**Reflectance change from a thin film in the standing wave: margin comments**

**1. Beside "dr = (i k/2) e t E(z)²"**

The symbols need a geometry. The mirror fills z > 0 and its layers are uniform in x and y. Vacuum fills z < 0. A plane wave of vacuum wavelength λ arrives at normal incidence from negative z, with k = 2π/λ and the time factor exp(−iωt). All media are linear, isotropic and non-magnetic. Without the film, the field in the vacuum is

E(z) = exp(ikz) + r exp(−ikz),  R = |r|²,  0 < |r| < 1.

The incident amplitude is 1, and r is referred to the plane z = 0. The film is homogeneous, has relative permittivity 1 + e, and occupies a ≤ z ≤ b with b ≤ 0 and t = b − a. It replaces vacuum and leaves the mirror as it was. A cap or deposit lying on the mirror has b = 0.

With this time factor a medium that absorbs has a positive imaginary part of the permittivity. Write e = e′ + i e″. If the refractive index of the film is n = 1 − δ + iβ, then e = n² − 1, so that

e′ = −2δ + δ² − β²,  e″ = 2β(1 − δ).

For the opposite time factor exp(+iωt), every complex quantity is replaced by its conjugate. The prefactor then reads −ik/2, and the reflectance is unchanged.

**2. Beside "the field obeys the wave equation"**

At normal incidence the electric field has one tangential component, and Maxwell's equations reduce to

E″ + k² ε(z) E = 0,

where primes on fields mean d/dz. The tangential magnetic field is proportional to E′. Continuity of both tangential fields therefore makes E and E′ continuous at every interface, including the two faces of the film.

Let F be the field with the film present, again with incident amplitude 1:

F(z) = exp(ikz) + r₁ exp(−ikz) for z ≤ a.

The wanted change is dr = r₁ − r. Within the film, F″ + k²(1 + e)F = 0, while the unperturbed field obeys E″ + k²E = 0 there.

**3. Beside "one finds the change of r"**

The missing step is a Wronskian. Define W(z) = E F′ − F E′. Inside the film

W′ = E F″ − F E″ = −k²(1 + e)EF + k²EF = −k² e E F.

Integration from a to b gives

W(b) − W(a) = −k² e ∫ E F dz, taken from a to b.

The right face comes first. No wave enters from behind the mirror. This condition fixes the ratio of slope to value in the substrate, and the wave equation carries that ratio forward to z = b. Hence E and F are proportional for z ≥ b, and W(b) = 0.

At the left face both fields have their vacuum forms. The products of two equal exponentials cancel, which leaves

W(a) = (r₁ − r)[exp(ikz)(−ik)exp(−ikz) − exp(−ikz)(ik)exp(ikz)] = −2ik(r₁ − r).

Therefore 2ik(r₁ − r) = −k² e ∫ E F dz. Division by 2ik, with −1/i = i, yields

r₁ − r = (i k/2) e ∫ E F dz.  (A)

No smallness has been used so far. The price is that F is still unknown inside the film.

**4. Beside "replace the field by the unperturbed one"**

This replacement needs a reason, and F can be written down to supply it. Let G be the solution that coincides with E for z ≥ b. In the film, with q = nk,

G(z) = E(b) cos q(b − z) − [E′(b)/q] sin q(b − z).

To the left of the film G = A exp(ikz) + B exp(−ikz). Matching value and slope at z = a gives

A = ½ exp(−ika)[G(a) + G′(a)/(ik)],
B = ½ exp(ika)[G(a) − G′(a)/(ik)].

Dividing by A restores unit incident amplitude, so F = G/A and

r₁ = B/A.  (B)

Two different limits now lead from F to E.

First, keep e fixed and let t → 0. G and E share value and slope at b, and their second derivatives are bounded in the film. Across the film they differ by terms of order t², and their slopes differ by terms of order t. Hence A = 1 + O(t) and F = E + O(t). Since E itself varies by O(t) across the film, (A) becomes

dr = (i k/2) e t E(z)² + O(t²),  (C)

where z is any point in the film. In this limit e need not be small.

Second, keep t fixed and let e → 0. The functions cos qs and (sin qs)/q are even in q, so they are power series in q² = k²(1 + e). G and A are then analytic in e, with G = E and A = 1 at e = 0. Hence F = E + O(e), and

dr = (i k/2) e ∫ E² dz + O(e²).  (D)

**5. Beside "at position z"**

Which z should be taken for a film of finite thickness? Equation (D) answers this. Squaring the field gives

E² = exp(2ikz) + 2r + r² exp(−2ikz).

Let z now denote the midpoint (a + b)/2. Each exponential integrates to t times its midpoint value times s = sin(kt)/(kt), so

∫ E² dz = t{2r + s[exp(2ikz) + r² exp(−2ikz)]}.

Because s = 1 − (kt)²/6 + …, the midpoint value t E(z)² has no relative error linear in kt. Evaluation at the face b instead multiplies exp(2ikz) by exp(ikt), and this does bring in a linear term. The midpoint is therefore used from here on.

**6. Beside "E², not |E|²"**

The square without modulus has a direct reading. To first order the thin film is a sheet source driven by the field E(z). The scattered field g obeys, with z₁ the running coordinate,

g″ + k² g = −k² e t E(z) δ(z₁ − z),

where δ(z₁ − z) is the Dirac delta function. The outgoing solution in free space is

g = (i k/2) e t E(z) exp(ik|z₁ − z|),

because its slope jumps by 2ik · (i k/2) e t E(z) = −k² e t E(z).

The part sent towards the source contributes the factor exp(ikz) to the coefficient of exp(−ikz₁). The part sent towards the mirror arrives at z₁ = 0 with the factor exp(−ikz) and returns multiplied by r. The two factors add to exp(ikz) + r exp(−ikz) = E(z). One factor E(z) thus describes the excitation of the film, and the other describes the return of its radiation to the source side.

**7. Beside "hence dR = 2 Re(r* dr)"**

The new reflectance is

|r + dr|² = |r|² + 2 Re(r* dr) + |dr|².

The last term is of second order, so dR = 2 Re(r* dr) to first order. To make this explicit, write r = |r| exp(iφ) and introduce the standing-wave phase at the film,

θ = φ − 2kz.

Multiplying E² by r* gives

r* E² = |r|[exp(−iθ) + 2|r| + R exp(iθ)]
= |r|[2|r| + (1 + R) cos θ − i(1 − R) sin θ].

Since 2 Re(i X/2) = −Im X for any complex X,

dR = −k t Im(e r* E²).

The imaginary part of the product is e″ Re(r*E²) + e′ Im(r*E²). Hence

dR = k t |r| {e′(1 − R) sin θ − e″[2|r| + (1 + R) cos θ]}.  (E)

This is the working form of the result.

**8. Beside "at an antinode the film does most harm"**

The unperturbed intensity is

|E|² = 1 + R + 2|r| cos θ.

Antinodes lie at θ = 0 and nodes at θ = π, up to multiples of 2π. Since θ changes by 2π when z changes by λ/2, neighbouring antinodes are λ/2 apart. At these points (E) becomes

antinode: dR = −k t e″ |r|(1 + |r|)²,
node: dR = +k t e″ |r|(1 − |r|)².

The real part e′ drops out at both. Close to an antinode it returns linearly, as k t |r| e′(1 − R)θ, whereas the change of the absorptive term starts with θ².

For e″ > 0 and e′ ≠ 0 the largest loss therefore does not sit at the antinode. Setting the derivative of (E) with respect to θ to zero, at fixed t, gives

tan θₘ = −e′(1 − R)/[e″(1 + R)],

and the root with cos θₘ > 0 is the minimum of dR. For e′ < 0 this root has θₘ > 0. Because θ = φ − 2kz, the point of largest loss then lies on the source side of the antinode.

**9. Beside "the loss is the power absorbed in the film"**

The two quantities differ, and the sign at a node shows it: for e″ > 0 the film absorbs, yet R rises. An energy balance settles the matter. The energy flux, in units of the incident flux, is S = Im(F* F′)/k. In front of the film S = 1 − R₁, with R₁ = |r₁|². In the film

S′ = Im(F* F″)/k = −k e″|F|².

The film therefore absorbs the fraction

P = k e″ ∫ |F|² dz = k t e″ |E(z)|² to first order.

What remains, 1 − R₁ − P, enters the mirror. Comparison with comment 8 gives dR = −|r| P at an antinode and dR = +|r| P at a node. The flux into the mirror changes by −dR − P, which is −(1 − |r|)P at the antinode and −(1 + |r|)P at the node. At the node the mirror loses more than the film absorbs, and the surplus is reflected.

**10. Beside "for example, an oxide film near an antinode"**

Take a model oxide film of thickness t = 0.5 nm lying on a multilayer mirror, at λ = 13.5 nm. The following are assumed parameters of the model: bare reflectance R = 0.65, an antinode at height d = 0.1 nm above the mirror surface, and an oxide index with δ = 0.03 and β = 0.02.

The antinode condition θ = 0 at z = −d fixes the phase of r as φ = −2kd = −0.0931 rad. The film midpoint is at z = −t/2, so θ = k(t − 2d). The intermediate values are:

k = 0.465 nm⁻¹, kt = 0.233
e′ = −0.0595, e″ = 0.0388
θ = 0.140 rad
|E(z)|² = 3.25, against (1 + |r|)² = 3.26 at the antinode

Insertion into (E) gives two contributions:

from e′: −5.44 × 10⁻⁴
from e″: −0.0236
sum: dR = −0.0242

To first order the reflectance falls from 0.65 to 0.626. The film absorbs the fraction P = 0.0293 of the incident power, so the ratio −dR/P is 0.825, beside |r| = 0.806 for a film exactly at the antinode.

The full expression (B), with a = −t and b = 0, checks the expansion for the same model. It gives R₁ − R = −0.0237. The first-order value deviates from this by 2.2 percent.

Finally, θₘ = 0.314 rad. If the same film could be moved through the vacuum, its loss by (E) would be largest with its midpoint at height d + θₘ/(2k) = 0.438 nm, compared with the actual midpoint height of 0.250 nm.

Compared with the e″ contribution alone, the sum in (E) has its largest loss displaced from the antinode towards the source: near the antinode at 6.85 nm, the minimum lies at 7.19 nm. The plot shows both, together with the e′ contribution, against the midpoint height of the film, with t = 0.5 nm, λ = 13.5 nm, the film index and the bare mirror's r held fixed. The e′ contribution vanishes at the node and the antinode, where the sum meets the e″ curve; it reduces the loss on the mirror side of this antinode and increases it on the source side.

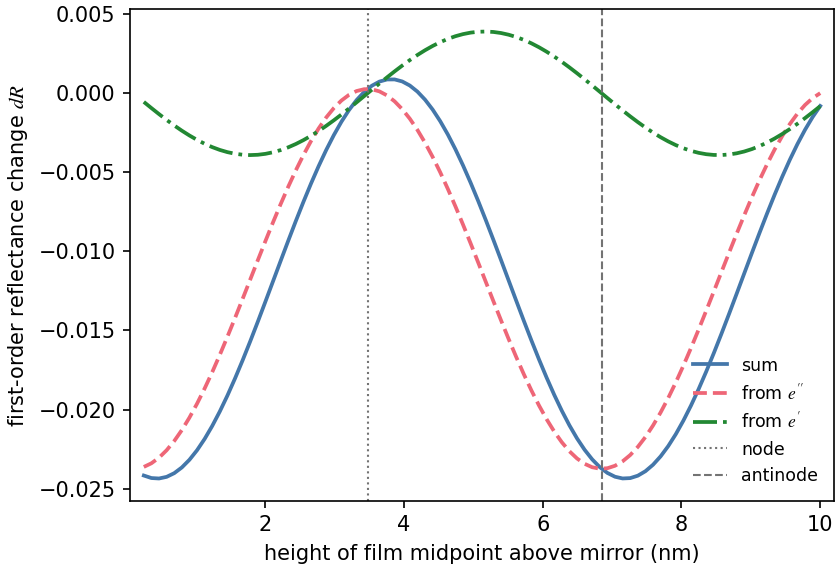

